Appendix A. Purge time of a well-mixed batch reactor behind a foreline

A.1 Model and conventions

A vertical batch furnace has a gas volume V = 0.1 m³, that is 100 litre. A TiCl₄ dose ends at time t = 0. From then on the inlet delivers inert purge gas without TiCl₄. The task is to find the time at which the partial pressure of TiCl₄ in the reactor has fallen from p₀ = 10 Pa to a residual value pᵣ = 0.001 Pa.

The furnace is treated as a model system with the following premises.

(a) The gas is ideal and the reactor is well mixed, so that the gas at the outlet has the composition of the gas in the reactor.

(b) Reactor, foreline and pump inlet share one temperature T. Section A.7 lifts this premise.

(c) The walls and wafers neither release nor take up TiCl₄ during the purge, there is no gas-phase reaction, and nothing returns from the foreline to the reactor.

(d) The total pressure P in the reactor and the total pressure Pₚ at the pump inlet are steady during the purge.

(e) The gas volume of the foreline is set to zero, so that the pump inlet receives the reactor composition without delay.

Capital P denotes a total pressure and small p a partial pressure of TiCl₄. Throughput Q is pressure times volume per unit time. At one temperature it is proportional to the molar flow, which equals Q/(RT). The purge runs at Q = 8 Pa m³/s.

The pump has an assumed nameplate speed Sₚ = 0.2 m³/s, which it delivers at its own inlet under the operating conditions. The foreline between reactor and pump has an assumed conductance C = 0.08 m³/s, defined at the steady operating point by Q = C (P − Pₚ). Because both total pressures are steady, C is a constant during the purge, whatever its dependence on pressure may be. The reactor gauge is specified to read a steady total pressure of 140 Pa.

A.2 Wrong attempt: the nameplate speed is applied to the reactor

This derivation is wrong and its answer must not be used. It is written out in full so that the fault can be located.

The amount of TiCl₄ in the reactor is pV/(RT). The pump removes a gas volume Sₚ per unit time. The attempt therefore writes the balance as

V dp/dt = −Sₚ p.     (W1)

Separation of variables gives

dp/p = −(Sₚ/V) dt,     (W2)

and integration from p₀ at t = 0 gives

p(t) = p₀ exp(−Sₚ t/V).     (W3)

Setting p(t) = pᵣ and solving for the time yields

t_wrong = (V/Sₚ) ln(p₀/pᵣ).     (W4)

With the data of the furnace, V/Sₚ = 0.500 s and ln(p₀/pᵣ) = 9.21. The attempt arrives at

t_wrong = 4.61 s (wrong answer).

A.3 The symptom

The same use of Sₚ can be applied to the total gas flow. If the pump removed the volume Sₚ per unit time from the reactor itself, the steady throughput would be Q = Sₚ P, and the reactor pressure would be

P = Q/Sₚ = 40 Pa.

The gauge reads 140 Pa. The attempt thus contradicts a steady pressure that can be checked before any TiCl₄ is dosed.

The contradiction is also present without the gauge. The pressure at the pump inlet is Pₚ = Q/Sₚ, because the pump delivers its nameplate speed there. The attempt assigns this same pressure to the reactor. The pressure difference along the foreline is then zero, and a foreline of finite conductance C carries the throughput C (P − Pₚ) = 0. Yet the purge throughput Q is not zero.

A limiting case shows the same defect. The conductance C does not occur in (W4), so the predicted purge time stays the same when C tends to zero. In that limit the foreline passes no gas at any finite pressure difference, and the purge time must diverge.

A material balance of TiCl₄ does not reveal the slip. For any constant removal rate k, in volume per unit time, the solution p = p₀ exp(−k t/V) satisfies

∫ k p dt = V (p₀ − pᵣ),

where the integral runs from 0 to (V/k) ln(p₀/pᵣ). The balance closes for k = Sₚ as it does for any other k. The pressure test is the one that distinguishes between them.

A.4 The faulty line

The fault is in (W1). Its right-hand side multiplies the speed at the pump inlet by the partial pressure in the reactor. These two quantities belong to different places. The rate at which the pump takes up TiCl₄ is Sₚ pₚ, where pₚ is the partial pressure at the pump inlet. The correct form of the line is

V dp/dt = −Sₚ pₚ.     (A1)

Replacing pₚ by p would require equal pressures at both ends of the foreline. Lines (W2) to (W4) follow correctly from (W1), so they carry the fault on without adding another.

A.5 Mended derivation

Step 1: the effective speed at the reactor. In the steady state the same throughput passes through the foreline and into the pump:

Q = C (P − Pₚ),     (A2)
Q = Sₚ Pₚ.     (A3)

Equation (A3) gives Pₚ = Q/Sₚ. Inserting this in (A2) gives

P = Q/C + Q/Sₚ.     (A4)

The effective volumetric removal rate S is the volume that leaves the reactor per unit time, measured at reactor pressure. Hence S = Q/P, and (A4) becomes

1/S = 1/Sₚ + 1/C,   or   S = Sₚ C/(Sₚ + C).     (A5)

For the furnace, S = 0.0571 m³/s. The reactor pressure that follows is Q/S = 140 Pa, in agreement with the gauge.

Step 2: the partial pressure at the pump inlet. By premises (a) and (e), the mole fraction x = p/P of TiCl₄ is the same in the reactor and at the pump inlet. Therefore pₚ = x Pₚ = p Pₚ/P. Equating (A2) and (A3) gives C (P − Pₚ) = Sₚ Pₚ, and thus

pₚ/p = Pₚ/P = C/(Sₚ + C).     (A6)

This ratio is 0.286 for the furnace. At the start of the purge the reactor holds 10 Pa of TiCl₄, while the pump inlet receives it at 2.86 Pa.

Step 3: the balance. Inserting (A6) in (A1) gives

V dp/dt = −Sₚ C/(Sₚ + C) · p = −S p.     (A7)

The same line follows directly at the reactor outlet. The throughput of TiCl₄ there is xQ = (p/P) Q = S p. The two routes agree because the gas expands along the foreline at constant temperature: the volume S at pressure P becomes the volume Sₚ at the lower pressure Pₚ, with S P = Sₚ Pₚ. The nameplate speed counts the expanded volume.

Step 4: integration. Since S and V are constant,

∫ dp/p = −(S/V) ∫ dt,     (A8)

with p running from p₀ to p(t) and time running from 0 to t. This gives

p(t) = p₀ exp(−S t/V).     (A9)

Setting p(t) = pᵣ yields the logarithmic purge-time law

t = (V/S) ln(p₀/pᵣ) = V (1/Sₚ + 1/C) ln(p₀/pᵣ).     (A10)

Each further factor of ten in p₀/pᵣ adds the time

Δt = ln(10) · V/S = 2.303 V/S.     (A11)

For the furnace, V/S = 1.75 s and Δt = 4.03 s. The required purge time is

t = 16.1 s.

The limits of (A10) agree with the physical premises. When C tends to infinity, S tends to Sₚ and (W4) is recovered. When C tends to zero, S tends to zero and the purge time diverges. When Sₚ tends to infinity at fixed C, the time tends to (V/C) ln(p₀/pᵣ), so that the foreline sets a lower bound on the purge time.

A.6 Size of the error

Subtracting (W4) from (A10) gives the missing time:

t − t_wrong = (V/C) ln(p₀/pᵣ).     (A12)

It does not contain the pump speed. For the furnace it is 11.5 s. Dividing (A10) by (W4) gives

t/t_wrong = 1 + Sₚ/C,     (A13)

which is 3.50 here. This factor is independent of the reactor volume and of the two partial pressures. The slip therefore makes every purge step of the model too short by the same factor.

The chosen purge spans four decades of partial pressure. The times accumulate as follows.

Partial pressure reached (Pa) | Wrong time (s) | Correct time (s)
1 | 1.15 | 4.03
0.100 | 2.30 | 8.06
0.0100 | 3.45 | 12.1
0.00100 | 4.61 | 16.1

The error in residual pressure follows from inserting t_wrong in (A9). The exponent is

−S t_wrong/V = −(S/Sₚ) ln(p₀/pᵣ) = −[C/(Sₚ + C)] ln(p₀/pᵣ),

so that the partial pressure left at the end of the shortened purge is

p_left = p₀ (pᵣ/p₀)^[C/(Sₚ + C)].     (A14)

Relative to the target this is

p_left/pᵣ = (p₀/pᵣ)^[Sₚ/(Sₚ + C)].     (A15)

For the furnace, p_left = 0.720 Pa instead of 0.001 Pa. The residual is too high by a factor of 720. A constant factor in time has thus become a power of the intended pressure ratio: the deeper the intended purge, the larger the factor by which the target is missed.

In terms of decades, the shortened purge achieves the fraction S/Sₚ of the intended four. That is 1.14 decades. If the next reactant is admitted at t_wrong, it meets TiCl₄ at the partial pressure p_left.

For a run of 500 cycles with one such TiCl₄ purge in each, the schedule based on (W4) omits a total of 5760 s of purge time.

The slip also misdirects a change of equipment. Consider a doubled pump speed with C held fixed. Equation (W4) predicts that the purge time halves, to 2.30 s. Equation (A10) gives 13.8 s. Doubling the foreline conductance with the original pump gives 10.4 s. In this model the second change saves more time, because 1/C is larger than 1/Sₚ and doubling either quantity removes half of its own term in (A10).

The comparison of a faster pump with a wider foreline is extended in the figure, which shows the purge times from (A10) and (W4) against the pump speed Sₚ, for C = 0.08 m³/s and for the doubled value of 0.160 m³/s, with V = 0.1 m³, p₀ = 10 Pa and pᵣ = 0.001 Pa held fixed. With the original foreline, the time from (A10) levels off towards the lower bound (V/C) ln(p₀/pᵣ) = 11.5 s as the pump speed grows, whereas the wrong time falls towards zero. Doubling C lowers the curve of (A10) by the same time at every pump speed.

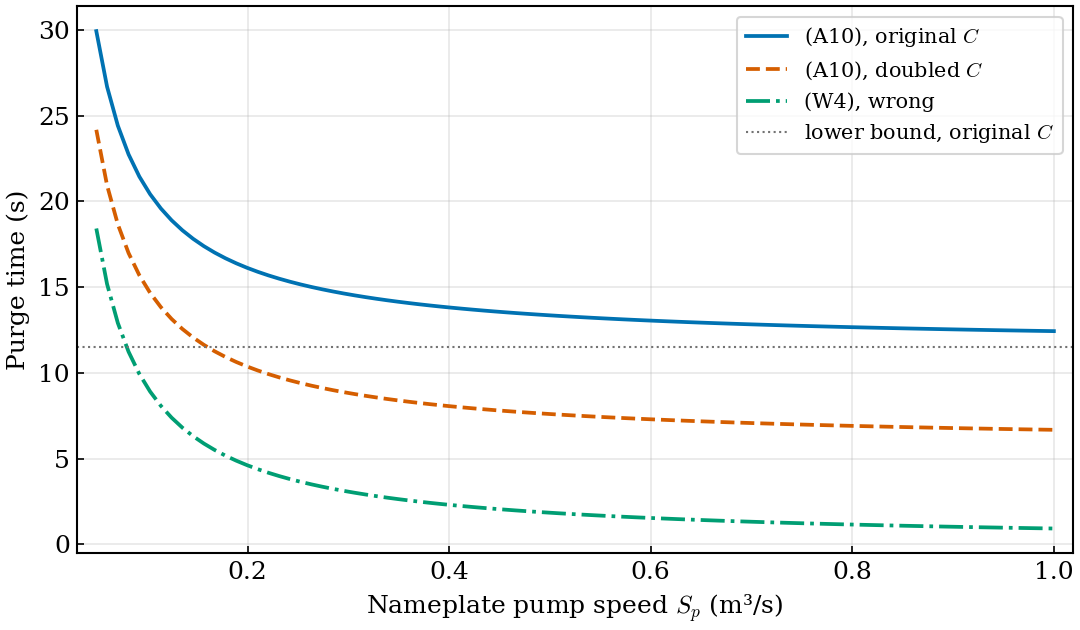

A.7 A reactor hotter than its foreline

Premise (b) can be replaced by two temperatures. Let the reactor be at T, and let the foreline and pump inlet be at T_f. The quantities Sₚ, C and Q now refer to gas at T_f, while the total pressures still satisfy (A2) and (A3). The amount of TiCl₄ in the reactor is pV/(RT), and its molar flow out of the reactor is

(p/P) Q/(R T_f) = S p/(R T_f),

with S from (A5). The balance becomes

V/(RT) · dp/dt = −S p/(R T_f),     (A16)

and its integration gives

t = (T_f/T) (V/S) ln(p₀/pᵣ).     (A17)

The volume leaving the reactor per unit time, measured at the reactor's own temperature and pressure, is S T/T_f. With this quantity as the effective removal rate, (A17) has the form of the logarithmic law again.

If the attempt of Section A.2 is given the same temperature correction, its time also acquires the factor T_f/T. The ratio (A13) and the residual pressure (A14) then remain unchanged. The missing time (A12) is multiplied by T_f/T. The times in seconds quoted in Sections A.2 to A.6 belong to the case T_f = T.

A.8 Result

Under premises (a) to (e), the purge time is (V/S) ln(p₀/pᵣ), where S is the removal rate at the reactor and includes the foreline in series with the pump. Since S = Q/P, it can be obtained from the purge throughput and the steady reactor pressure:

t = (P V/Q) ln(p₀/pᵣ).     (A18)

With Q = 8 Pa m³/s and the gauge reading of 140 Pa, this gives 16.1 s, the same time as (A10). The nameplate calculation gives 4.61 s and is too short by the factor 1 + Sₚ/C = 3.50.